# Thermal protrusion of a flush copper via

## Problem

A copper via of diameter 5 µm and depth 50 µm stands perpendicular to the free surface of a substrate. At the starting temperature its top is flush with the surface and the whole body is free of stress. Via and substrate are then heated uniformly by 300 K. Find how far the centre and the edge of the via top rise above the distant surface, first in the limit of a deep via and then for the stated depth.

**Model.** The substrate is a half-space, the via is perfectly bonded on its side and bottom, and both respond by linear, isotropic elasticity at small strain. The substrate is assigned the elastic constants of the via. Its linear expansion coefficient is an assumed 3 ppm/K. Expansion coefficients and elastic constants are held fixed during heating.

**Data for copper (compiled values).**

| Quantity | Value | Source |
|---|---|---|
| $C_{11}$ | 168.3 GPa | Blaschke, room temperature |
| $C_{12}$ | 121.2 GPa | Blaschke, room temperature |
| $C_{44}$ | 75.7 GPa | Blaschke, room temperature |
| Linear expansion $\alpha_v$ | 16.5 ppm/K | Kaye and Laby Online (NPL), 293 K |

The isotropic constants are the Voigt averages, which assume randomly oriented grains under equal strain.

## Solution

### Result

Let $a$ be the via radius, $L$ its depth, $\nu$ the common Poisson ratio and $e=(\alpha_v-\alpha_s)\Delta T$ the misfit strain, where $\alpha_s$ belongs to the substrate. Heights $h$ are positive outward and are measured from the distant surface. For $L/a\to\infty$, at distance $\rho\le a$ from the axis,

$$h(\rho)=\frac{4(1+\nu)ae}{\pi}\,E\!\left(\frac{\rho^2}{a^2}\right),\qquad E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\,d\theta .$$

Since $E(0)=\pi/2$ and $E(1)=1$,

$$h(0)=2(1+\nu)ae,\qquad h(a)=\frac{4(1+\nu)ae}{\pi}.$$

| Via | Centre | Edge |
|---|---|---|
| Deep limit | 26.8 nm | 17.1 nm |
| Depth 50 µm | 26.1 nm | 16.4 nm |

### Step 1: reduce heating to a misfit

Free expansion of the entire body by the strain $\alpha_s\Delta T$ creates no stress and leaves the plane surface plane. Subtract it. What remains is a half-space in which the via alone has the stress-free strain $e\,\delta_{ij}$. Let $u_i$ and $\varepsilon_{ij}$ be the remaining displacement and strain. With $\chi=1$ in the via and $\chi=0$ outside, the stress is

$$\sigma_{ij}=C_{ijkl}(\varepsilon_{kl}-e\chi\,\delta_{kl}).$$

### Step 2: use a point load as a probe

Let $z$ point into the body. Apply an inward normal force $P$ at a surface point $Q$ of the same half-space, without misfit. With $r$ the horizontal distance from $Q$, $R=\sqrt{r^2+z^2}$ and $G$ the shear modulus, Boussinesq's solution is

$$u'_r=\frac{P}{4\pi G}\left[\frac{rz}{R^3}-\frac{(1-2\nu)r}{R(R+z)}\right],\qquad
u'_z=\frac{P}{4\pi G}\left[\frac{z^2}{R^3}+\frac{2(1-\nu)}{R}\right].$$

Its divergence is

$$\varepsilon'_{kk}=-\frac{(1-2\nu)P}{2\pi G}\frac{z}{R^3}.$$

Multiplication by $3\kappa=2G(1+\nu)/(1-2\nu)$, where $\kappa$ is the bulk modulus, gives the trace of the stress:

$$\sigma'_{kk}=-\frac{(1+\nu)P}{\pi}\frac{z}{R^3}.$$

### Step 3: apply reciprocity

The symmetry of $C_{ijkl}$ gives

$$\sigma_{ij}\varepsilon'_{ij}=\sigma'_{ij}\varepsilon_{ij}-e\chi\,\sigma'_{kk}.$$

Integrate over the half-space. The left side integrates to zero, because the misfit stress is in equilibrium and its surface is free of traction. The first term on the right integrates to the work $P\,u_z(Q)$ of the probe force on the misfit displacement.

The contributions from a remote hemisphere vanish for finite $L$. There the misfit displacement and stress fall as $R^{-2}$ and $R^{-3}$, the probe fields fall as $R^{-1}$ and $R^{-2}$, and the area grows as $R^2$.

Thus $P\,u_z(Q)=e\int_{\rm via}\sigma'_{kk}\,dV$. Since $h=-u_z$ at the surface,

$$h(Q)=\frac{(1+\nu)e}{\pi}\int_{\rm via}\frac{z}{R^3}\,dV .$$

For $\rho>a$ the integrand is at most $L/(\rho-a)^3$. Hence $h\to0$ as $\rho\to\infty$ at fixed $L$, which confirms the distant surface as the zero of height.

### Step 4: integrate over the via

Let $s$ be the horizontal distance from $Q$ to an area element $dA$ of the via's cross-section. Integration over depth gives

$$\int_0^L\frac{z\,dz}{(s^2+z^2)^{3/2}}=\frac1s-\frac1{\sqrt{s^2+L^2}} .$$

As $L/a\to\infty$, the second term contributes nothing to the area integral divided by $a$, and $\int dA/s$ remains. In polar coordinates about $Q$, $dA/s=ds\,d\theta$. The integral is therefore the chord length through $Q$, integrated over half a turn. A chord at angle $\theta$ to the diameter through $Q$ has length $2\sqrt{a^2-\rho^2\sin^2\theta}$, so

$$\int\frac{dA}{s}=\int_0^\pi2\sqrt{a^2-\rho^2\sin^2\theta}\,d\theta=4a\,E\!\left(\frac{\rho^2}{a^2}\right).$$

Multiplication by $(1+\nu)e/\pi$ proves the stated profile.

### Step 5: insert the data

The Voigt averages are

$$\kappa=\frac{C_{11}+2C_{12}}3,\qquad G=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \nu=\frac{3\kappa-2G}{2(3\kappa+G)} .$$

They give $\kappa$ = 136.9 GPa, $G$ = 54.84 GPa and $\nu$ = 0.3233.

The misfit strain is

$e$ = (16.5 ppm/K − 3 ppm/K) × 300 K = 0.00405.

With $a$ = 2.5 µm, the deep-via heights are

- centre: $h(0)$ = 2 × (1 + 0.3233) × 2.5 µm × (0.00405) = 0.0268 µm = 26.8 nm;
- edge: $h(a)=2h(0)/\pi$ = 17.1 nm.

### Step 6: account for the finite depth

Keeping the second term of the depth integral gives, at the centre,

$$h_L(0)=2(1+\nu)e\left(a+L-\sqrt{a^2+L^2}\right),$$

and at the edge, where the chord from $Q$ has length $2a\cos\theta$,

$$h_L(a)=\frac{(1+\nu)e}{\pi}\int_{-\pi/2}^{\pi/2}\left[2a\cos\theta+L-\sqrt{4a^2\cos^2\theta+L^2}\right]d\theta .$$

For $L$ = 50 µm these are 26.1 nm and 16.4 nm.

Because $1/\sqrt{s^2+L^2}\le1/L$, the finite depth lowers any point of the via top by at most

$$\frac{(1+\nu)e\,a^2}{L},$$

which is 0.670 nm here. The protrusion thus loses its dependence on depth in the limit $L/a\to\infty$. The numerical heights belong to the model with the assumed substrate expansion and matched elastic constants.

The plot below shows the height of the via top from centre to edge, in the deep limit and for $L$ = 50 µm, with the radius $a$ = 2.5 µm and the misfit strain $e$ = 0.00405 held fixed. Both profiles fall outward, most steeply at the edge, and the finite depth lowers the whole top almost uniformly.

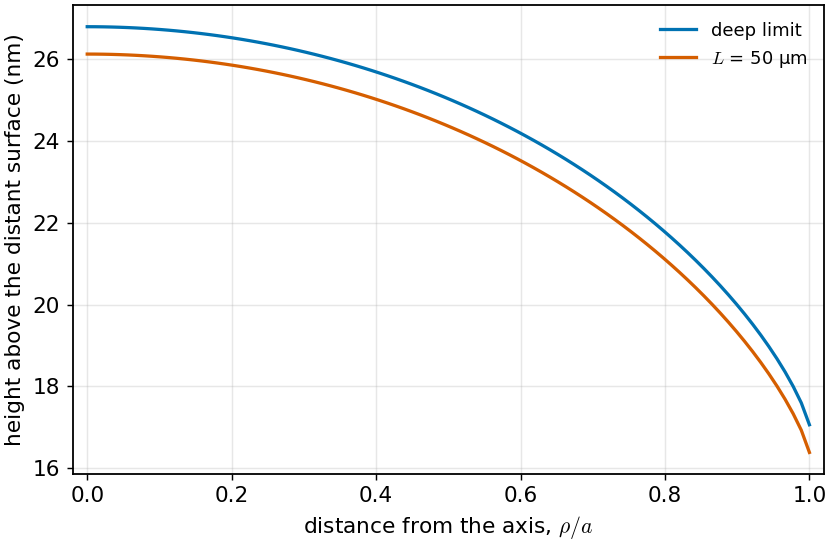

